\section*{Longest permissible unheated gap in a heated exhaust line}

\subsection*{Question}

A nickel-alloy elbow in the exhaust line of a fluorine-cleaned process chamber is bare over a centreline length $g$. Heaters hold the wall at both ends of this section at $T_h$. The surroundings are at $T_a<T_h$. By-products deposit wherever the wall is at or below a temperature $T_{\mathrm{dep}}$, with $T_a<T_{\mathrm{dep}}<T_h$.

The model rests on these premises. The state is steady. The elbow is treated as a straight tube of length $g$, and the wall temperature varies along its length alone. The outer surface loses heat to the surroundings with a uniform coefficient $h$. No heat crosses the inner surface, so the gas neither warms nor cools the wall. The wall has uniform conductivity $k$, outer perimeter $P_o$ and metal cross-section $A_w$. Temperatures above ambient are written $\theta=T-T_a$, with $\theta_h=T_h-T_a$ and $\theta_{\mathrm{dep}}=T_{\mathrm{dep}}-T_a$.

\begin{center}
\begin{tabular}{lll}
Quantity & Value & Status\\ \hline
heater temperature $T_h$ & 425 K & given\\
ambient temperature $T_a$ & 300 K & given\\
deposition temperature $T_{\mathrm{dep}}$ & 375 K & assumed\\
outer diameter $D$ & 60 mm & given\\
wall thickness $t$ & 2 mm & given\\
bare length of the elbow $g_e$ & 135 mm & given\\
outer coefficient $h$ & 8 W\,m$^{-2}$\,K$^{-1}$ & assumed\\
wall conductivity $k$ & 15 W\,m$^{-1}$\,K$^{-1}$ & assumed
\end{tabular}
\end{center}

\begin{enumerate}
\item[(a)] Replace one half of the bare wall by an equivalent network of three thermal conductances.
\item[(b)] Join two halves at one node and find the lowest wall temperature.
\item[(c)] Find the longest permissible gap.
\item[(d)] Compare the one-node model with the continuous wall.
\item[(e)] Evaluate the limit and decide whether the elbow stays free of deposits.
\item[(f)] Show what changes if the wall is lumped without the conductances of part (a).
\item[(g)] Find two changes, each of which alone brings the elbow to the limit.
\end{enumerate}

\subsection*{Solution}

\paragraph{(a) One half of the wall (5 marks).}
Let $x$ run along a piece of wall of length $L=g/2$. In a slice $dx$, the net heat conducted in equals the heat lost outside:
\begin{equation}
kA_w\,\theta''=hP_o\,\theta ,\qquad m^2=\frac{hP_o}{kA_w}.
\label{eq:fin}
\end{equation}
For end values $\theta(0)=\theta_1$ and $\theta(L)=\theta_2$ the solution is
\begin{equation}
\theta(x)=\frac{\theta_1\sinh m(L-x)+\theta_2\sinh mx}{\sinh mL}.
\label{eq:half}
\end{equation}
The heat flow into the piece at $x=0$ is $q_1=-kA_w\theta'(0)$. Differentiation gives
\begin{equation}
q_1=kA_wm\,\frac{\theta_1\cosh mL-\theta_2}{\sinh mL}
=G(\theta_1-\theta_2)+B\,\theta_1 ,
\label{eq:q}
\end{equation}
with
\begin{equation}
G=\frac{kA_wm}{\sinh mL},\qquad
B=kA_wm\,\frac{\cosh mL-1}{\sinh mL}=kA_wm\tanh\frac{mL}{2}.
\label{eq:GB}
\end{equation}
The flow into the piece at $x=L$ is $q_2=kA_w\theta'(L)=G(\theta_2-\theta_1)+B\theta_2$. The half-wall therefore acts at its ends as a conductance $G$ between them and a conductance $B$ from each end to ambient. No approximation enters beyond the stated premises.

\paragraph{(b) The one-node model (4 marks).}
Two such halves meet at the middle of the gap. Their outer ends are at $\theta_h$, and the middle value $\theta_0$ is the single unknown. There is no heater at the middle, so the flows into the two halves add to zero:
\begin{equation}
2\left[G(\theta_0-\theta_h)+B\theta_0\right]=0
\quad\Longrightarrow\quad
\theta_0=\frac{G}{G+B}\,\theta_h .
\label{eq:node}
\end{equation}
From \eqref{eq:GB}, $1+B/G=1+(\cosh mL-1)=\cosh mL$. Hence
\begin{equation}
\theta_0=\frac{\theta_h}{\cosh(mg/2)} .
\label{eq:mid}
\end{equation}
This node is the coldest point. Setting $\theta_1=\theta_0$ and $\theta_2=\theta_0\cosh mL$ in \eqref{eq:half}, with $x$ counted from the node, gives
\begin{equation}
\theta(x)=\theta_0\cosh mx ,
\end{equation}
which rises from the node towards the heater. The other half is its mirror image. Therefore
\begin{equation}
T_{\min}=T_a+\frac{T_h-T_a}{\cosh(mg/2)} .
\label{eq:Tmin}
\end{equation}

\paragraph{(c) The longest gap (3 marks).}
The wall stays free of deposits if $T_{\min}>T_{\mathrm{dep}}$, that is, if $\cosh(mg/2)<\theta_h/\theta_{\mathrm{dep}}$. The ratio on the right exceeds 1, and $\cosh$ increases for positive argument. The condition is therefore equivalent to
\begin{equation}
g<g_{\max}=\frac{2}{m}\,\operatorname{arccosh}
\frac{T_h-T_a}{T_{\mathrm{dep}}-T_a}.
\label{eq:gmax}
\end{equation}
At $g=g_{\max}$ the middle of the wall is at $T_{\mathrm{dep}}$, so equality is excluded. As $T_{\mathrm{dep}}$ falls towards $T_a$, the ratio and with it $g_{\max}$ grow without bound. As $T_{\mathrm{dep}}$ rises towards $T_h$, $g_{\max}$ shrinks to zero.

\paragraph{(d) Comparison with the continuous wall (5 marks).}
Now let $x$ run over the whole gap from 0 to $g$. The function
\begin{equation}
\theta(x)=\theta_h\,\frac{\cosh m(x-g/2)}{\cosh(mg/2)}
\label{eq:full}
\end{equation}
satisfies \eqref{eq:fin} and equals $\theta_h$ at both ends. It is the only such solution. The difference $d$ of two solutions obeys $d''=m^2d$ and vanishes at both ends. Multiplying by $d$ and integrating by parts gives
\begin{equation}
-\int_0^g d'^2\,dx=m^2\int_0^g d^2\,dx ,
\end{equation}
which forces $d=0$. The minimum of \eqref{eq:full} lies at $x=g/2$ and equals \eqref{eq:mid}. The one-node model thus reproduces the minimum of the continuous wall for every $m$ and $g$.

More nodes leave the result unchanged. Divide the gap into four equal pieces of length $a=g/4$, with unknown values $\theta_1,\theta_2,\theta_3$ at the inner joints. The heat balance at each joint, with the conductances \eqref{eq:GB} taken for length $a$, reads
\begin{equation}
\theta_{j-1}+\theta_{j+1}=2\cosh(ma)\,\theta_j ,\qquad
\theta_{0}=\theta_4=\theta_h ,
\end{equation}
where $\theta_0$ now denotes the first end. By symmetry $\theta_1=\theta_3=\theta_2\cosh ma$. The balance at the first joint then gives
\begin{equation}
\theta_2=\frac{\theta_h}{2\cosh^2(ma)-1}=\frac{\theta_h}{\cosh(2ma)}
=\frac{\theta_h}{\cosh(mg/2)} .
\end{equation}

\paragraph{(e) Numbers (5 marks).}
For a round tube $P_o=\pi D$ and $A_w=\pi t(D-t)$, so
\begin{equation}
m=\sqrt{\frac{hD}{k\,t\,(D-t)}}=16.6\ \mathrm{m^{-1}} .
\end{equation}
The temperature ratio is $\theta_h/\theta_{\mathrm{dep}}=125/75=5/3$. Since $\cosh(\ln 3)=(3+1/3)/2=5/3$, the limit takes the closed form
\begin{equation}
g_{\max}=\frac{2\ln 3}{m}=132\ \mathrm{mm}.
\end{equation}
At this limit $mL=\ln 3$, $\sinh mL=4/3$ and $\tanh(mL/2)=1/2$. The conductances are
\begin{align}
G&=\tfrac34\,kA_wm=68.1\ \mathrm{mW\,K^{-1}},\\
B&=\tfrac12\,kA_wm=45.4\ \mathrm{mW\,K^{-1}} .
\end{align}
Equation \eqref{eq:node} then gives $\theta_0=\tfrac35\theta_h=75$ K, which is $\theta_{\mathrm{dep}}$, as required.

The two heaters together feed the bare section with
\begin{equation}
Q=2\left[(G+B)\theta_h-G\theta_0\right]=2kA_wm\,\theta_h\tanh\frac{mg}{2}.
\end{equation}
Integrating the outer loss $hP_o\theta$ over the profile \eqref{eq:full} gives the same expression. At the limit $\tanh(mg/2)=4/5$ and $Q=18.2$ W.

The elbow has $g_e=135$ mm, which exceeds $g_{\max}$. Its lowest wall temperature from \eqref{eq:Tmin} is 373.7 K, below the assumed $T_{\mathrm{dep}}$ of 375 K. The model elbow collects deposits around its middle.

\paragraph{(f) Lumping without the conductances of part (a) (4 marks).}
Suppose the middle node stands for a wall length $L$, half of the gap, and loses heat $hP_oL\,\theta_0$. Let plain conductances $kA_w/L$ link it to the heaters. The balance is
\begin{equation}
\frac{2kA_w}{L}(\theta_h-\theta_0)=hP_oL\,\theta_0
\quad\Longrightarrow\quad
\theta_0=\frac{\theta_h}{1+(mL)^2/2}.
\end{equation}
The denominator consists of the first two terms of the power series of $\cosh mL$. All omitted terms are positive, so this node is too warm for every $g>0$. The corresponding limit is too long:
\begin{equation}
g_{\mathrm{lump}}=\frac2m\sqrt{2\left(\frac{\theta_h}{\theta_{\mathrm{dep}}}-1\right)}
=139\ \mathrm{mm}.
\end{equation}
For the elbow the lumped node gives 376.8 K, above $T_{\mathrm{dep}}$. It would pass an elbow that the continuous wall rejects.

The continuous wall cools to $T_{\mathrm{dep}}$ at a shorter gap than the lumped node does, and the elbow length $g_e$ lies between the two crossings. The curves give the lowest wall temperature in each model against the bare length $g$, with $T_h=425$ K, $T_a=300$ K, $D=60$ mm, $t=2$ mm, $h=8$ W\,m$^{-2}$\,K$^{-1}$ and $k=15$ W\,m$^{-1}$\,K$^{-1}$ held fixed.

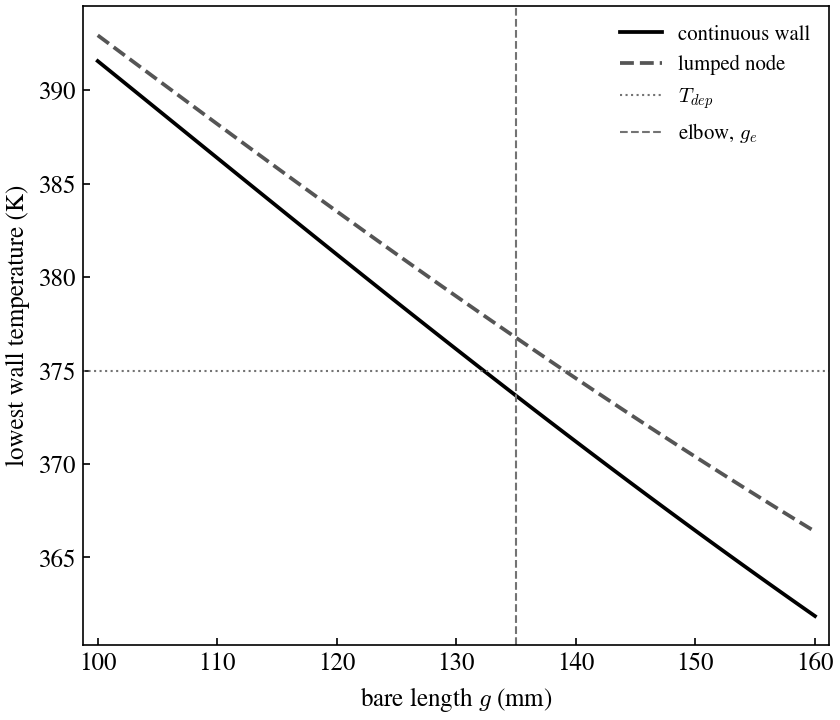

\paragraph{(g) Two changes that reach the limit (4 marks).}
With the elbow length fixed, the first change raises the heater temperature. Setting $T_{\min}=T_{\mathrm{dep}}$ in \eqref{eq:Tmin} gives
\begin{equation}
T_h^{*}=T_a+(T_{\mathrm{dep}}-T_a)\cosh\frac{mg_e}{2}=427.3\ \mathrm{K}.
\end{equation}
The second change lowers the outer coefficient at the original $T_h$. Since $m\propto\sqrt h$, equation \eqref{eq:gmax} gives $g_{\max}\propto1/\sqrt h$, and the limit equals $g_e$ at
\begin{equation}
h^{*}=h\left(\frac{g_{\max}}{g_e}\right)^2=7.68\ \mathrm{W\,m^{-2}\,K^{-1}} .
\end{equation}
Here $g_{\max}$ is the value from part (e). The model elbow stays free of deposits if the heaters are hotter than $T_h^{*}$ at the original $h$, or if the coefficient is below $h^{*}$ at the original $T_h$.